**Question: Where does the dimer phase of a fully frustrated bilayer end?**

I have a model bilayer of spins 1/2. Each spin forms a dimer with the spin above or below it, with coupling J. The dimers sit on a square lattice, and each spin couples with equal strength J' to both spins of every neighbouring dimer. I assume J/kB = 40 K and J'/kB = 14 K. Can I use the triangle argument of the Shastry-Sutherland model to find the J' at which the product of dimer singlets stops being the ground state? And which side of that point am I on?

**Answer**

Conventions: H contains +J S·S for each bond, counted once, with ħ = 1, J > 0 and J' ≥ 0. The bilayer is finite and periodic, with an even number of dimers, at least four, along each side. The spins of dimer i are S_i1 and S_i2, and T_i = S_i1 + S_i2.

**Wrong attempt (the conclusion in W4 is false)**

(W1) The four J' bonds between neighbouring dimers add up to J' T_i·T_j, so

H = J Σ_i S_i1·S_i2 + J' Σ_⟨ij⟩ T_i·T_j.

If every dimer is a singlet, every T_i gives zero. The singlet product is therefore an eigenstate for any J', with energy −3J/4 per dimer.

(W2) Cut H into triangles, each made of a dimer i and one spin b of a neighbouring dimer j. Each dimer is the base of 4 × 2 = 8 triangles, and each J' bond lies in two. Hence H is the sum of

h = (J/8) S_i1·S_i2 + (J'/2) T_i·S_jb.

(W3) With a singlet on the base, h = −3J/32. With a triplet, the lowest value is J/32 − J'/2. The singlet is lowest as long as J' ≤ J/4.

(W4) "Above J/4 each triangle prefers a triplet, so the dimer phase ends at J'c = J/4."

This puts the transition at J'c/kB = 10.0 K and declares the dimer state lost at your J'.

**The symptom**

If the transition were at J/4, a second eigenstate would have the same energy as the singlet product there. The length of each T_i is conserved, and the state with all T_i = 0 is unique, so the second state has a triplet on some dimer i.

At J' = J/4 no triangle can go below its singlet energy. The second state must then reach that minimum in every triangle. For the eight triangles based on dimer i this means ⟨T_i·S_jb⟩ = −1 in each. Adding them gives

⟨T_i·L⟩ = −8, where L is the sum of T_j over the four neighbours.

That value cannot occur. Four spins of length at most 1 add up to a total spin ℓ ≤ 4. Coupling a spin 1 to a spin ℓ ≥ 1 gives at lowest T_i·L = −(ℓ + 1), and ℓ = 0 gives 0. So T_i·L is never below −5, and no level meets the dimer state at J/4.

**The faulty line**

W1 to W3 are correct; W4 is the error. If the singlet product minimises every triangle, it minimises their sum. The converse does not follow: a triangle taken alone may prefer a triplet while the triangles, which share spins, cannot all have their preferred state at once. The argument proves J'c ≥ J/4, not J'c = J/4.

**Mended derivation, part 1: what triangles prove in the Shastry-Sutherland model**

Here N spins S sit on a square lattice with J' on the nearest-neighbour bonds. Diagonal J bonds pair up all the spins, and each J' bond lies in exactly one triangle with a J bond. Each J bond is the base of two triangles, so H is the sum of

h = (J/2) S₁·S₂ + J' (S₁ + S₂)·S₃.

A singlet on the base removes the J' term. The singlet product is thus an eigenstate for any J', with E/N = −J S(S+1)/2.

If the base has total spin T instead, the lowest energy of the triangle above its singlet energy is

- J T(T+1)/4 − J' T(S+1) for T ≤ S,
- J T(T+1)/4 − J' S(T+1) for T ≥ S.

For S = 1/2 the one case is T = 1, and the excess is non-negative for J'/J ≤ 1/2. For S ≥ 1 the first line requires J'/J ≤ (T+1)/[4(S+1)], which is tightest at T = 1. The second requires J'/J ≤ T/(4S), which is at least 1/4 and so no tighter. Therefore the singlet product is a ground state

- for J'/J ≤ 1/2 if S = 1/2,
- for J'/J ≤ 1/[2(S+1)] if S ≥ 1.

These are sufficient conditions. They place the end of the dimer phase at or above the stated ratio, and do not locate it.

**Mended derivation, part 2: your bilayer**

Sort the states by which dimers are triplets. Each triplet costs J, so with n triplets the energy above the singlet product is

ΔE = nJ + J' Σ_⟨ij⟩ T_i·T_j,

where the sum runs over neighbouring triplets. For a given pattern of triplets the sum has zero trace, so its lowest value is zero or negative. The lowest ΔE then never rises with J'. Once some pattern has dropped below the singlet product it stays below, and there is a single threshold J'c.

Lower bound on J'c: write the sum as half the sum of T_i·L_i over all triplets i, where L_i adds up the neighbouring triplets. Each T_i·L_i is at least −5, by the coupling rule above. Hence

ΔE ≥ n (J − 5J'/2),

for every pattern. The singlet product is a ground state up to J' = 2J/5 at least.

Upper bound on J'c: make every dimer a triplet and let T_i^z alternate between +1 and −1, as in a Néel state. Each neighbouring pair contributes −1, and there are two pairs per dimer, so the mean energy is

⟨ΔE⟩ = n (J − 2J').

This is negative for J' > J/2, where the singlet product can no longer be the ground state. At J' = J/2 it is zero, but the Néel state is not an eigenstate, because the transverse terms of T_i·T_j change it. A lower level must therefore exist already at J/2. Together,

2/5 ≤ J'c/J < 1/2.

The two ends are again bounds, and neither is claimed as the transition itself.

The lower bound J − 5J'/2 on ΔE/n reaches zero at a smaller J' than the Néel mean J − 2J', and the two zeros bracket J'c. Both energies are plotted against J', divided by kB, with J/kB held at 40 K. The false threshold J/4 and your J' both lie to the left of the first zero, where even the lower bound is still positive.

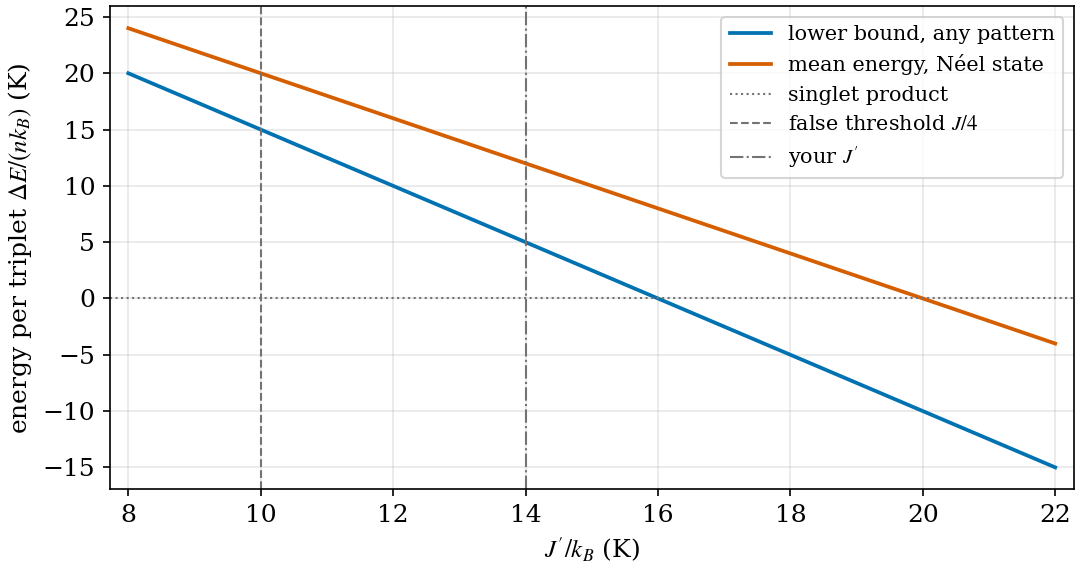

**Size of the error**

With your assumed J:

- Wrong attempt: J'c/kB = 10.0 K.
- Mended result: J'c/kB is at least 16.0 K and below 20.0 K.

The wrong threshold is too low by at least 6.00 K, which is 37.5 % of the smallest value J'c can have.

Your ratio J'/J = 0.350 lies between the false threshold and the proven lower bound, so the mistake reverses the answer. The singlet product is the ground state of your model. It is also the unique one: every other state has n ≥ 1 and lies at least J − 5J'/2 above it, which is kB times 5.00 K.